## Question

The p-type body of a 4H-SiC MOSFET is doped with aluminium acceptors. An added acceptor dose $dQ$, counted as atoms per area, sits in a thin sheet at depth $a$ below the gate oxide. Derive the resulting change of threshold voltage, extend it to a distributed change of doping, and evaluate it for one sheet. (20 marks)

## Premises and conventions

Depth $x$ runs from the oxide–semiconductor interface, $x=0$, into the body. The elementary charge is $q>0$, and all charges and capacitances are per area of gate. The potential $\psi(x)$ is measured from the neutral body, and the gate voltage is measured from the body contact.

1. The channel is long and wide, and source, drain and body are at the same potential. The electrostatics is then one-dimensional, and the Fermi level is flat in the body.
2. The depletion approximation holds. Between $x=0$ and an edge $x=W$ every acceptor carries the charge $-q$ and mobile charge is left out. For $x>W$ the body is neutral, with $\psi=0$ and no field.
3. The original acceptor density $N(x)$ is positive and continuous, and the body is deep enough to contain the depletion edge.
4. Threshold is the gate voltage at which $\psi(0)$ reaches a fixed value $\psi_T>0$. The electron charge at this point is left out.
5. The oxide has thickness $t_{ox}$, permittivity $\varepsilon_{ox}$ and no charge in its volume. The interface carries a fixed charge $\sigma$. Neither $\sigma$ nor the gate–body work-function difference, written as a voltage $\Phi_{ms}$, changes with the added dose.

The semiconductor permittivity is a constant $\varepsilon_s$, and $C_{ox}=\varepsilon_{ox}/t_{ox}$.

## (a) Two balances for the original body (5 marks)

In the depleted layer Poisson's equation reads

$$\frac{d^2\psi}{dx^2}=\frac{qN(x)}{\varepsilon_s}.$$

The field $E=-d\psi/dx$ vanishes at $x=W$. One integration from $x$ to $W$ gives

$$E(x)=\frac{q}{\varepsilon_s}\int_x^W N(y)\,dy .$$

Since $\psi(W)=0$, the surface potential is the integral of this field:

$$\psi_T=\int_0^W E\,dx=\frac{q}{\varepsilon_s}\int_0^W\!\!\int_x^W N(y)\,dy\,dx .$$

The region of integration is $0<x<y<W$. Integrating over $x$ first gives a factor $y$, so that

$$\int_0^W yN(y)\,dy=\frac{\varepsilon_s\psi_T}{q}. \tag{1}$$

The left side increases strictly with $W$, because $N>0$. Equation (1) therefore fixes a single edge $W$.

Gauss's law at the interface is $\varepsilon_sE(0)-\varepsilon_{ox}E_{ox}=\sigma$. The voltage across the oxide is thus

$$V_{ox}=E_{ox}t_{ox}=\frac{\varepsilon_sE(0)-\sigma}{C_{ox}} .$$

The gate voltage is the sum $\Phi_{ms}+\psi(0)+V_{ox}$. With $V_{FB}=\Phi_{ms}-\sigma/C_{ox}$ and the field at $x=0$ inserted, the threshold voltage is

$$V_T=V_{FB}+\psi_T+\frac{q}{C_{ox}}\int_0^W N(x)\,dx. \tag{2}$$

Equation (1) fixes the first moment of the depleted doping, and equation (2) contains its total dose. The sensitivity follows from this difference.

## (b) A sheet inside the depleted layer (5 marks)

Let a dose $D$ be added at a depth $0\le a<W$, and let $W(D)$ be the new edge, with $W(0)=W$. The edge moves continuously with $D$, so the sheet remains inside the depleted layer for sufficiently small $D$.

The sheet adds $qD/\varepsilon_s$ to the field at every depth between $0$ and $a$. It therefore adds $qDa/\varepsilon_s$ to the surface potential. The two balances become

$$\int_0^{W(D)}xN(x)\,dx+aD=\frac{\varepsilon_s\psi_T}{q}, \tag{3}$$

$$V_T(D)=V_{FB}+\psi_T+\frac{q}{C_{ox}}\left[\int_0^{W(D)}N(x)\,dx+D\right]. \tag{4}$$

The right side of (3) is fixed. Its derivative with respect to $D$ at $D=0$ gives

$$W\,N(W)\,\frac{dW}{dD}+a=0,
\qquad
\frac{dW}{dD}=-\frac{a}{W\,N(W)} .$$

The division is allowed because $W\,N(W)>0$; by the implicit function theorem the same condition ensures that the derivative exists. The edge retreats towards the interface when $a>0$.

The derivative of (4) at $D=0$ is

$$\frac{dV_T}{dD}=\frac{q}{C_{ox}}\left[1+N(W)\frac{dW}{dD}\right]
=\frac{q}{C_{ox}}\left(1-\frac aW\right).$$

The density at the edge has cancelled. The added charge contributes $1$ to the bracket, and the acceptors that become neutral at the retreating edge remove $a/W$.

## (c) A sheet at or beyond the edge (2 marks)

For $a>W$ the original edge still satisfies the potential balance, since the sheet lies in the neutral body and its charge is compensated there. An edge deeper than $W$ would give a first moment above the fixed value, so the solution is unique. The depleted dose in (2) is unchanged, and $dV_T=0$.

For $a=W$ the original doping already supplies the whole required moment. No part of the added sheet is depleted, and the shift is again zero. This agrees with the limit $a\to W$ of part (b).

The complete first-order result for an added sheet is

$$\boxed{dV_T=\frac{q\,dQ}{C_{ox}}\times
\begin{cases}
1-a/W, & 0\le a\le W,\\
0, & a>W,
\end{cases}}$$

where $W$ is the depletion width at threshold before the dose is added.

## (d) A distributed change of doping (3 marks)

Replace $N(x)$ by $N(x)+\lambda\eta(x)$, where $\eta$ is continuous and $\lambda$ is a small number. Differentiating the moment balance (1) at $\lambda=0$ gives

$$W\,N(W)\frac{dW}{d\lambda}+\int_0^Wx\,\eta(x)\,dx=0 .$$

Differentiating (2) and inserting this edge shift gives

$$\frac{dV_T}{d\lambda}
=\frac{q}{C_{ox}}\left[N(W)\frac{dW}{d\lambda}+\int_0^W\eta\,dx\right]
=\frac{q}{C_{ox}}\int_0^W\left(1-\frac xW\right)\eta(x)\,dx .$$

In the calibration of a doping profile, one threshold voltage thus constrains one weighted integral of a small profile change. A change whose weighted integral is zero leaves $V_T$ unchanged to first order, even if its total dose is not zero.

## (e) Finite dose in a uniform body (2 marks)

A finite dose provides a check on the derivative. For constant $N$, equation (1) gives

$$W=\sqrt{\frac{2\varepsilon_s\psi_T}{qN}} .$$

Equation (3) then becomes $NW_1^2/2+aD=NW^2/2$, where $W_1$ is the edge after the dose. Hence

$$W_1=\sqrt{W^2-\frac{2aD}{N}} ,$$

provided that $W_1\ge a$, so that the whole sheet is depleted. From (2) and (4), the finite shift is

$$\Delta V_T=\frac{q}{C_{ox}}\left[D-N(W-W_1)\right].$$

The relation $W^2-W_1^2=2aD/N$ gives $W-W_1=2aD/[N(W+W_1)]$. Therefore

$$\Delta V_T=\frac{qD}{C_{ox}}\left(1-\frac{2a}{W+W_1}\right).$$

As $D\to0$, $W_1\to W$ and the weight becomes $1-a/W$, as in part (b). Subtracting the finite shift from the first-order shift gives

$$\frac{qD}{C_{ox}}\left(1-\frac aW\right)-\Delta V_T
=\frac{2q\,a^2D^2}{C_{ox}\,N\,W\,(W+W_1)^2}.$$

For $a>0$ and $D>0$ this difference is positive, so the first-order formula overestimates the shift. The difference is of second order in the dose.

## (f) Numerical illustration (3 marks)

**Data.** The model body has a uniform aluminium acceptor density of 10¹⁷ cm$^{-3}$ and an oxide of thickness 50 nm. The added aluminium dose is 10¹¹ cm$^{-2}$ at a depth of 60 nm. The assumed relative permittivities are 10 for the body and 3.9 for the oxide.

**Surface potential.** The compiled band gap of 4H-SiC is $E_g=$ 3.26 eV (Deguchi 2016). In the neutral body the Fermi level is assumed to lie $\delta_p=$ 0.2 eV above the valence band edge. Threshold is assumed to occur when the conduction band edge at the interface lies $\delta_n=$ 0.15 eV above the Fermi level. In the neutral body this separation is $E_g-\delta_p$, and the surface potential reduces it by $q\psi_T$. Thus

$$q\psi_T=E_g-\delta_p-\delta_n ,$$

which gives $\psi_T=$ 2.91 V. Both assumed energies are held fixed when the dose is added, as premise 4 requires.

**Depletion width and capacitance.** The uniform-body formula gives $W=$ 179 nm. The oxide capacitance is $C_{ox}=$ 69.1 nF cm$^{-2}$. The sheet lies inside the depleted layer, and its weight is $1-a/W=$ 0.665.

**Threshold shift.** The same dose placed at the interface would give $qD/C_{ox}=$ 232 mV. Multiplication by the weight gives the first-order shift at the stated depth:

$dV_T=$ **+154 mV**.

How much does the threshold shift depend on where the sheet lies? The first-order shift is plotted against the depth $a$ for the same dose of 10¹¹ cm$^{-2}$, with the body doping of 10¹⁷ cm$^{-3}$ and the oxide thickness of 50 nm held fixed. It falls linearly from its largest value at the interface to zero at the original edge $W$, and a deeper sheet gives no shift.

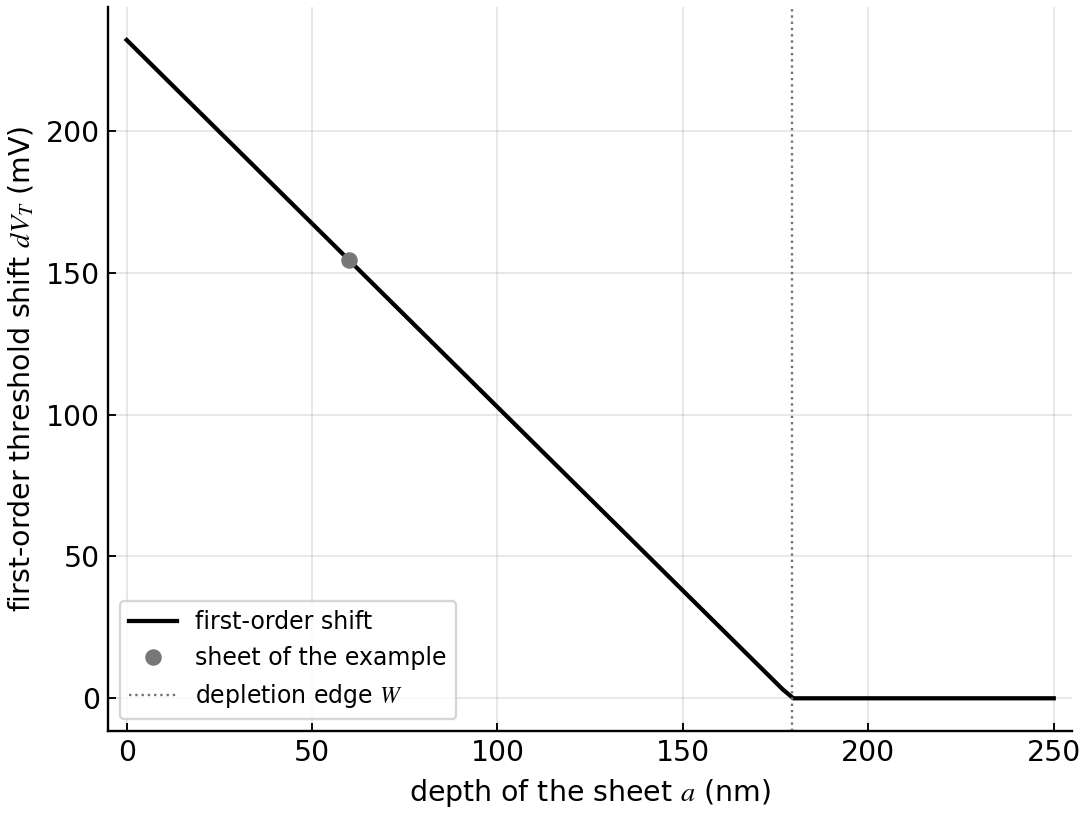

**Check with the finite dose.** The new edge lies at $W_1=$ 176 nm, which is deeper than the sheet, so the formula of part (e) applies. It gives $\Delta V_T=$ 154 mV. The first-order value is larger by 0.74 mV, in agreement with the second-order difference derived there. These shifts belong to the model body with the assumed parameters.